# The second explosion limit of hydrogen and oxygen under carbon dioxide dilution

A heated exhaust section carries hydrogen, oxygen and a diluent. At a given temperature, a small population of radicals either dies out or multiplies, and the total pressure decides which. The six problems below derive the pressure that separates the two cases, find how a diluent moves it, and apply the result to carbon dioxide.

**Reactions.**

| Step | Reaction | Coefficient |
|---|---|---|
| Branching | $\mathrm{H + O_2 \to OH + O}$ | $k_b$ |
| Propagation | $\mathrm{O + H_2 \to OH + H}$ | $k_2$ |
| Propagation | $\mathrm{OH + H_2 \to H_2O + H}$ | $k_3$ |
| Termination | $\mathrm{H + O_2 + M \to HO_2 + M}$ | $k_t$ |

**Premises.**

- The gas is ideal and uniform in temperature and composition.
- Radicals are so dilute that reactions between two radicals are left out and the concentrations of $\mathrm{H_2}$ and $\mathrm{O_2}$ stay constant.
- $\mathrm{HO_2}$ leaves the chain and returns no radical.
- Loss of H, O and OH at the walls is left out.
- The diluent takes part as a third body M and in no other way.

**Conventions.** Square brackets denote number densities, and rate coefficients are per molecule. The third body M stands for the weighted sum

$$[\mathrm M]=\sum_i a_i[i],$$

where $a_i$ is the efficiency of species $i$ relative to hydrogen, so $a_{\mathrm{H_2}}=1$. The coefficient $k_t$ belongs to hydrogen as third body. Two rates per H atom recur throughout:

$$\beta=k_b[\mathrm{O_2}],\qquad \gamma=k_t[\mathrm{O_2}][\mathrm M].$$

## Problem 1: The balance for one hydrogen atom

(a) How many H atoms result from one branching event once its O and OH have reacted?

(b) At what ratio $\gamma/\beta$ does an H atom replace itself with one successor on average?

(c) When termination prevails, how many water molecules does one initial H atom produce on average?

### Solution

(a) Branching turns H into O and OH. The O atom reacts with $\mathrm{H_2}$ to give OH and H. There are now two OH radicals, and each gives one $\mathrm{H_2O}$ and one H. The sum is

$$\mathrm{H + O_2 + 3H_2 \to 2H_2O + 3H}.$$

One H atom is consumed and three appear, a net gain of two.

(b) An H atom branches with probability $q=\beta/(\beta+\gamma)$ and terminates with probability $1-q$. Its mean number of successors is $3q$. Setting $3q=1$ gives $3\beta=\beta+\gamma$, hence

$$\gamma=2\beta .$$

The factor 2 is the net gain from part (a): one branching event adds two H atoms, and one termination event removes one.

(c) For $3q<1$ the expected number of H atoms over all generations, the first included, is a geometric series:

$$\sum_{n=0}^{\infty}(3q)^n=\frac{1}{1-3q}=\frac{\beta+\gamma}{\gamma-2\beta}.$$

A fraction $q$ of them branches, and each branching cycle makes two water molecules. The water yield per initial H atom is therefore

$$W=\frac{2q}{1-3q}=\frac{2\beta}{\gamma-2\beta}.$$

It grows without bound as $\gamma$ approaches $2\beta$ from above.

## Problem 2: The same threshold from the rate equations

Problem 1 counted generations and ignored how long O and OH survive. Let $\mu=k_2[\mathrm{H_2}]$ and $\nu=k_3[\mathrm{H_2}]$.

(a) Show that $\gamma=2\beta$ remains the threshold for any positive $\mu$ and $\nu$.

(b) Find an equation for the growth rate $\lambda$ when $2\beta>\gamma$.

### Solution

(a) The four reactions give

$$\frac{d[\mathrm H]}{dt}=-(\beta+\gamma)[\mathrm H]+\mu[\mathrm O]+\nu[\mathrm{OH}],$$

$$\frac{d[\mathrm O]}{dt}=\beta[\mathrm H]-\mu[\mathrm O],$$

$$\frac{d[\mathrm{OH}]}{dt}=\beta[\mathrm H]+\mu[\mathrm O]-\nu[\mathrm{OH}].$$

Weight each radical by the number of H atoms it yields through propagation: 1 for H, 2 for O and 1 for OH. In the weighted sum the terms with $\mu$ and $\nu$ cancel:

$$\frac{d}{dt}\big([\mathrm H]+2[\mathrm O]+[\mathrm{OH}]\big)=(2\beta-\gamma)[\mathrm H].$$

For $\gamma>2\beta$ the weighted population cannot increase. For $\gamma<2\beta$ it cannot decrease. No steady state for O or OH was needed.

(b) Look for weights $u$ and $v$ such that $N=[\mathrm H]+u[\mathrm O]+v[\mathrm{OH}]$ obeys $dN/dt=\lambda N$. Comparing the coefficients of [OH], [O] and [H] in turn gives

$$v=\frac{\nu}{\nu+\lambda},\qquad u=\frac{\mu(1+v)}{\mu+\lambda},\qquad \lambda=\beta(u+v-1)-\gamma .$$

For $\lambda\ge 0$ both weights are positive and fall as $\lambda$ rises. The right side of the last equation therefore falls from its value $2\beta-\gamma$ at $\lambda=0$, while the left side rises from zero. If $2\beta>\gamma$, the two sides meet at one positive $\lambda$, and

$$0<\lambda<2\beta-\gamma .$$

Because the weights are positive, any initial mixture of the three radicals gives $N>0$, and $N$ then grows as $e^{\lambda t}$. The finite lifetimes of O and OH slow the growth but leave the threshold in place.

## Problem 3: From the balance to a pressure

(a) Express the threshold as a total pressure $p_2$ for mole fractions $x_i$.

(b) On which side of $p_2$ do radicals multiply?

(c) Evaluate $p_2$ at 800 K for a model mixture with $\mathrm{H_2}:\mathrm{O_2}=2:1$ and no diluent. The assumed parameters are:

- $k_b=A\,e^{-\theta/T}$ with $A=$ 1.6 × 10⁻¹⁰ cm³/s and $\theta=$ 7500 K
- $k_t=k_0T_0/T$ with $k_0=$ 4 × 10⁻³² cm⁶/s and $T_0=$ 800 K
- $a_{\mathrm{O_2}}=$ 0.4

### Solution

(a) Both $\beta$ and $\gamma$ contain the factor $[\mathrm{O_2}]$, which cancels from $\gamma=2\beta$:

$$2k_b=k_t\sum_i a_i[i].$$

For an ideal gas $[i]=x_ip/(k_BT)$. Solving for the pressure gives

$$\boxed{p_2=\frac{2k_b\,k_BT}{k_t\sum_i a_ix_i}}$$

With molar rate coefficients, $RT$ takes the place of $k_BT$.

(b) At fixed temperature and composition $\gamma/(2\beta)$ is proportional to $p$ and equals 1 at $p_2$. Thus

$$\frac{\gamma}{2\beta}=\frac{p}{p_2}.$$

Radicals multiply **below** $p_2$ and die out above it. Termination needs a third body and branching does not, so compression favors termination. The water yield of Problem 1 becomes

$$W=\frac{1}{p/p_2-1}\qquad(p>p_2).$$

(c) The mean efficiency of the undiluted mixture is

$$\bar a_0=\frac{2\cdot 1+a_{\mathrm{O_2}}}{3}=$$ 0.800.

The rate coefficients are $k_b=$ 1.36 × 10⁻¹⁴ cm³/s and $k_t=$ 4.00 × 10⁻³² cm⁶/s. The limit of the undiluted model mixture is $p_0=$ 9.37 kPa.

## Problem 4: What a diluent does

A diluent D with efficiency $a_D>0$ makes up the mole fraction $x$. The rest, $1-x$, is a base mixture of hydrogen and oxygen in fixed proportion, with mean efficiency $\bar a_0$ and undiluted limit $p_0$. Let $r=a_D/\bar a_0$.

(a) Find $p_2(x)$ at fixed temperature.

(b) At fixed total pressure $p$, diluent replaces base mixture. Which fraction stops radical growth?

(c) In a closed volume at fixed temperature, diluent is added to base mixture of partial pressure $p_f<p_0$. Which partial pressure of diluent stops radical growth?

### Solution

(a) The mean efficiency is $(1-x)\bar a_0+xa_D=\bar a_0[1+(r-1)x]$. Therefore

$$p_2(x)=\frac{p_0}{1+(r-1)x}.$$

The reciprocal $1/p_2$ is linear in $x$. A diluent more efficient than the mean of the base mixture ($r>1$) lowers the limit and narrows the pressure range of growth. A diluent with $r<1$ raises the limit, and with $r=1$ the limit stays at $p_0$.

(b) Setting $p_2(x_c)=p$ gives

$$x_c=\frac{p_0/p-1}{r-1}.$$

For $r>1$ this lies between 0 and 1 if $p_0/r<p<p_0$, and growth stops for $x>x_c$. If $p\le p_0/r$, then $p_2(x)>p$ for every $x<1$, and no replacement at constant pressure stops the growth.

For $r<1$ the direction reverses. A base mixture at a pressure between $p_0$ and $p_0/r$ shows no growth when undiluted, and growth sets in once $x$ exceeds $x_c$.

(c) At the limit the partial pressures are $p_f=(1-x)p_2$ and $p_D=xp_2$. Inserting $p_2(x)$ gives a straight line:

$$p_f+r\,p_D=p_0 .$$

The required diluent pressure is

$$p_D=\frac{p_0-p_f}{r}.$$

It is finite for any $a_D>0$, even when $r<1$. Addition keeps all the third bodies already present and brings in more. Replacement at constant pressure exchanges one third body for another, so there the relative efficiency decides.

## Problem 5: How temperature moves the limit

Use the rate laws of Problem 3 and efficiencies that do not depend on temperature.

(a) Find the logarithmic slope $d\ln p_2/d\ln T$ at fixed composition.

(b) By what factor does $p_2$ change when the temperature rises from 800 K by 20 K?

### Solution

(a) The product $k_bT/k_t$ is proportional to $T^2e^{-\theta/T}$: one power of $T$ comes from the gas law and one from $1/k_t$. Hence

$$\frac{d\ln p_2}{d\ln T}=2+\frac{\theta}{T}.$$

At 800 K the slope is 11.4. The limit rises with temperature, so heating widens the pressure range of growth.

(b) With $T'$ as the higher temperature,

$$\frac{p_2(T')}{p_2(T)}=\left(\frac{T'}{T}\right)^2\exp\left(\frac{\theta}{T}-\frac{\theta}{T'}\right)=$$ 1.32.

The factor is the same for every composition, because the mean efficiency cancels.

## Problem 6: Hydrogen and oxygen diluted with carbon dioxide

A model exhaust section at 800 K and 7 kPa carries hydrogen and oxygen in the ratio 2:1, diluted with carbon dioxide. The efficiency of carbon dioxide is assumed to be $a_{\mathrm{CO_2}}=$ 1.5. The other parameters are those of Problem 3.

(a) Tabulate $p_2$ for carbon dioxide fractions of 0, 0.2, 0.4 and 0.6.

(b) Which fraction stops radical growth at the section's pressure?

(c) How fast do radicals grow at a fraction of 0.2? Assume $k_2=$ 9 × 10⁻¹⁴ cm³/s and $k_3=$ 10⁻¹² cm³/s.

(d) How much water does one stray H atom produce on average at a fraction of 0.6?

(e) The whole section runs 20 K hotter at the same pressure. Which fraction is needed now, and at what temperature does replacement by carbon dioxide cease to work?

(f) The section is closed at 800 K with undiluted base mixture at 7 kPa. How much carbon dioxide must be added?

### Solution

(a) The relative efficiency is $r=a_{\mathrm{CO_2}}/\bar a_0=$ 1.88. It exceeds 1, so carbon dioxide lowers the limit:

$$p_2(x)=\frac{p_0}{1+(r-1)x}.$$

| $x_{\mathrm{CO_2}}$ | $p_2$ in kPa | Radicals at 7 kPa |
|---|---|---|
| 0 | 9.37 | multiply |
| 0.2 | 7.97 | multiply |
| 0.4 | 6.94 | die out |
| 0.6 | 6.14 | die out |

(b) The section's pressure lies between $p_0/r=$ 5.00 kPa and $p_0$, so a critical fraction exists:

$$x_c=\frac{p_0/p-1}{r-1}=$$ 0.387.

(c) The oxygen fraction is $(1-x)/3$ and the hydrogen fraction is $2(1-x)/3$. These give $\beta=$ 2290 s⁻¹ and $\gamma=$ 4030 s⁻¹. The equation for $\lambda$ in Problem 2 then yields $\lambda=$ 482 s⁻¹. The radical population grows by a factor $e$ in 2.08 ms. The bound $2\beta-\gamma$ is 560 s⁻¹, which is larger than $\lambda$, as Problem 2 requires.

(d) Here $p>p_2$, and the yield is

$$W=\frac{1}{p/p_2-1}=$$ 7.17

water molecules per initial H atom. Although the radicals die out, a stray atom yields more than three water molecules on average.

(e) At the higher temperature the undiluted limit is 12.4 kPa, and the critical fraction becomes 0.877. This is more than twice the value in (b).

Replacement ceases to work when $p_0(T)/r$ reaches the section's pressure. Solving $p_0(T_*)=r\,p$ gives $T_*=$ 824.4 K. Since $p_0$ rises with temperature, at $T_*$ and above radicals multiply at this pressure for every carbon dioxide fraction below 1.

The plot below shows $p_2$ against the carbon dioxide fraction at 800 K, 820 K and $T_*$, with $\mathrm{H_2}:\mathrm{O_2}=2:1$ throughout and the section's pressure of 7 kPa as a horizontal line. Radicals multiply where a curve lies above the line, and the crossing marks the critical fraction. It moves from 0.387 to 0.877 between the first two temperatures and reaches the right edge, pure carbon dioxide, at $T_*$.

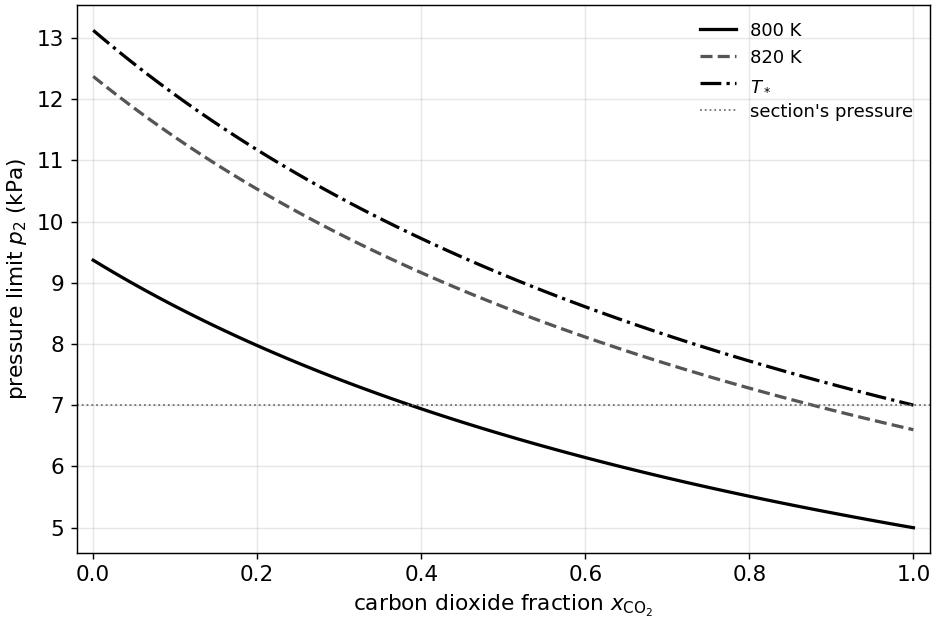

(f) With $p_f=$ 7 kPa, the straight line of Problem 4 gives

$$p_{\mathrm{CO_2}}=\frac{p_0-p_f}{r}=$$ 1.26 kPa.

Any larger addition puts the closed section above its limit. The total pressure at the limit is 8.26 kPa, with a carbon dioxide fraction of 0.153. This fraction is smaller than $x_c$ in (b), because the addition also raises the total pressure.

These figures belong to the model with its assumed parameters. They describe the growth of a small radical population in a uniform gas under the premises listed at the start. Flame propagation from a spark or another local ignition source lies outside those premises, so a mixture above $p_2$ is not thereby shown to be nonflammable.